# Appendix: Formation enthalpy of a complex gate oxide from a reaction cycle

## Problem

A model gate oxide $\mathrm{A_2M_2O_7}$ has the stoichiometry of lanthanum hafnate, $\mathrm{La_2Hf_2O_7}$. Here A is a trivalent and M a tetravalent model metal. Its formation from the binary oxides is to be converted to formation from the elements, using three reactions:

1. $\mathrm{2\,A(s)+\tfrac32\,O_2(g)\to A_2O_3(s)}$
2. $\mathrm{M(s)+O_2(g)\to MO_2(s)}$
3. $\mathrm{A_2O_3(s)+2\,MO_2(s)\to A_2M_2O_7(s)}$

The target is the formation reaction

$$\mathrm{2\,A(s)+2\,M(s)+\tfrac72\,O_2(g)\to A_2M_2O_7(s)}.\qquad (\mathrm f)$$

The temperature is $T$ = 298.15 K and the pressure is $p$ = 100 kPa. All reactants and products are separate, pure substances at this $T$ and $p$. Oxygen is an ideal gas. The reference states of the elements are A(s), M(s) and $\mathrm{O_2(g)}$.

All values in the two tables below are assumed parameters of the model. Reaction quantities refer to one mole of reaction as written.

| Reaction | Known quantity | Value (kJ/mol) | Standard uncertainty (kJ/mol) |
|---|---|---|---|
| 1 | $\Delta_1U$ | −1800 | $u_1$ = 3 |
| 2 | $\Delta_2U$ | −1100 | $u_2$ = 2 |
| 3 | $\Delta_3H$ | −80 | $u_3$ = 4 |

| Solid | A | M | $\mathrm{A_2O_3}$ | $\mathrm{MO_2}$ | $\mathrm{A_2M_2O_7}$ |
|---|---|---|---|---|---|
| Molar volume (cm³/mol) | 22 | 13 | 50 | 21 | 90 |

The errors of the three reaction quantities are independent and have zero mean. Temperature, pressure and molar volumes are taken as free of error.

Find:

- (a) the formation enthalpies of the two binary oxides;
- (b) the formation enthalpy of $\mathrm{A_2M_2O_7}$ and its standard uncertainty;
- (c) the corresponding reaction energy $\Delta_fU$;
- (d) the standard uncertainty of $\Delta_3H$ when it is recalculated from the three formation enthalpies.

## Solution

### Reaction enthalpy from formation enthalpies

Let $\nu_i$ be the stoichiometric number of substance $i$, positive for products and negative for reactants. Since $H$ is a state function, the reaction enthalpy depends on the end states alone:

$$\Delta_rH=\sum_i\nu_iH_i .$$

Let one mole of substance $i$ be formed from $a_{ie}$ moles of element $e$ in its reference state. Its formation enthalpy is then

$$\Delta_fH_i=H_i-\sum_e a_{ie}H_e .$$

Multiplication by $\nu_i$ and summation give

$$\sum_i\nu_i\,\Delta_fH_i=\Delta_rH-\sum_e H_e\sum_i\nu_ia_{ie}.$$

Conservation of atoms makes $\sum_i\nu_ia_{ie}=0$ for each element, so that

$$\Delta_rH=\sum_i\nu_i\,\Delta_fH_i .$$

This is Hess's law. Reactions 1 and 2 form the binary oxides from the elements, so $\Delta_1H$ and $\Delta_2H$ are the formation enthalpies of $\mathrm{A_2O_3}$ and $\mathrm{MO_2}$. Hess's law for reaction 3 reads

$$\Delta_3H=\Delta_fH(\mathrm{A_2M_2O_7})-\Delta_1H-2\,\Delta_2H,$$

and therefore

$$\Delta_fH(\mathrm{A_2M_2O_7})=\Delta_1H+2\,\Delta_2H+\Delta_3H .$$

The factor 2 belongs to the two moles of $\mathrm{MO_2}$ consumed in reaction 3.

### Reaction enthalpy from reaction energy

The definition $H=U+pV$, applied to end states at the same pressure, gives

$$\Delta_rH=\Delta_rU+p\,\Delta_rV .$$

The volume change splits into a gas part and a condensed part. One mole of ideal gas contributes $pV=RT$. With $\Delta n_{\rm gas}$ the sum of $\nu_i$ over the gases,

$$\Delta_rH=\Delta_rU+\Delta n_{\rm gas}RT+p\,\Delta V_{\rm cond}.$$

Here $\Delta n_{\rm gas}$ is a pure number, because all quantities are per mole of reaction. The gas and volume changes are:

| Reaction | $\Delta n_{\rm gas}$ | $\Delta V_{\rm cond}$ (cm³/mol) |
|---|---|---|
| 1 | −3/2 | 6 |
| 2 | −1 | 8 |
| 3 | 0 | -2 |
| f | −7/2 | 20 |

### (a) Binary oxides

At the given temperature $RT$ = 2.4790 kJ/mol. For reaction 1, the gas term is -3.7184 kJ/mol and the condensed term is 0.0006 kJ/mol. Adding both to $\Delta_1U$ gives

$\Delta_1H$ = -1803.7178 kJ/mol.

For reaction 2, the gas term is -2.4790 kJ/mol and the condensed term is 0.0008 kJ/mol. Adding both to $\Delta_2U$ gives

$\Delta_2H$ = -1102.4782 kJ/mol.

Both enthalpies lie below the corresponding energies, because each reaction consumes gas and the surroundings do work on the system.

### (b) Complex oxide

The known quantity of reaction 3 is already an enthalpy and enters without conversion:

$\Delta_fH$ = (-1803.718) kJ/mol + 2 × (-1102.478) kJ/mol + (−80) kJ/mol = -4088.674 kJ/mol.

Let $\varepsilon_1,\varepsilon_2,\varepsilon_3$ be the errors of the three known quantities. The conversion terms carry no error, so the error of the result is

$$\varepsilon_f=\varepsilon_1+2\varepsilon_2+\varepsilon_3 .$$

On squaring and averaging, the cross terms vanish, because the errors are independent and have zero mean:

$$u_f^2=u_1^2+4u_2^2+u_3^2 .$$

The coefficient of $u_2^2$ is 4 because both moles of $\mathrm{MO_2}$ carry the same error. In general, a sum $\sum_k c_kx_k$ of quantities with independent errors has the variance $\sum_k c_k^2u_k^2$. With the data,

$u_f$ = 6.4 kJ/mol.

The result for the model oxide is

**$\Delta_fH(\mathrm{A_2M_2O_7})$ = (-4088.7 ± 6.4) kJ/mol**,

where the interval is one standard uncertainty.

### (c) Reaction energy

For the formation reaction, $\Delta n_{\rm gas}=-7/2$, and the relation between enthalpy and energy becomes

$$\Delta_fU=\Delta_fH+\tfrac72RT-p\,\Delta V_{\rm cond}.$$

Four decimals are kept here to show the condensed term:

$\Delta_fU$ = (-4088.6741 + 8.6763 − 0.0020) kJ/mol = -4079.9998 kJ/mol.

A second route confirms this value. Reaction 3 involves no gas, so $\Delta_3U=\Delta_3H-p\,\Delta V_{\rm cond}$ = -79.9998 kJ/mol. Since $U$ is also a state function, $\Delta_1U+2\Delta_2U+\Delta_3U$ = -4079.9998 kJ/mol.

The condensed term of the formation reaction is 2.0 J/mol, less than a thousandth of the gas term. The gas term itself exceeds $u_f$. Using $\Delta_1U$ and $\Delta_2U$ in the cycle as if they were enthalpies would therefore shift the result by more than its standard uncertainty.

### (d) Recalculated reaction enthalpy

Recalculation of $\Delta_3H$ subtracts $\Delta_1H+2\Delta_2H$ from $\Delta_fH(\mathrm{A_2M_2O_7})$. Its error is

$$\varepsilon_f-\varepsilon_1-2\varepsilon_2=\varepsilon_3 ,$$

so its standard uncertainty is again $u_3$ = 4 kJ/mol. Treating the three formation enthalpies as independent would instead give

$$\sqrt{u_f^2+u_1^2+4u_2^2}$$

= 8.1 kJ/mol. This value is too large, because $\Delta_fH(\mathrm{A_2M_2O_7})$ was derived from the other two formation enthalpies and shares their errors. The sum of squares thus applies to the independent input quantities of the cycle, with each input's total coefficient collected before squaring.

The standard uncertainty $u(\Delta_3H)$ of the recalculated reaction enthalpy is plotted against $u_3$, with $u_1$ = 3 kJ/mol and $u_2$ = 2 kJ/mol held fixed. With the shared errors included it equals $u_3$ and vanishes with it, whereas treating the formation enthalpies as independent leaves 7.1 kJ/mol even at $u_3=0$. The two curves approach each other as $u_3$ grows.

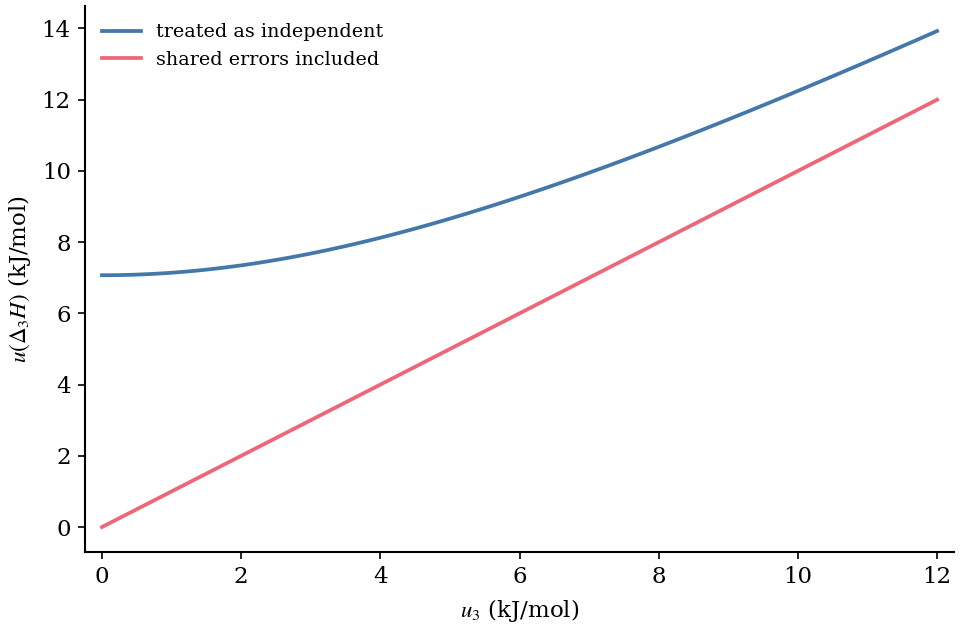

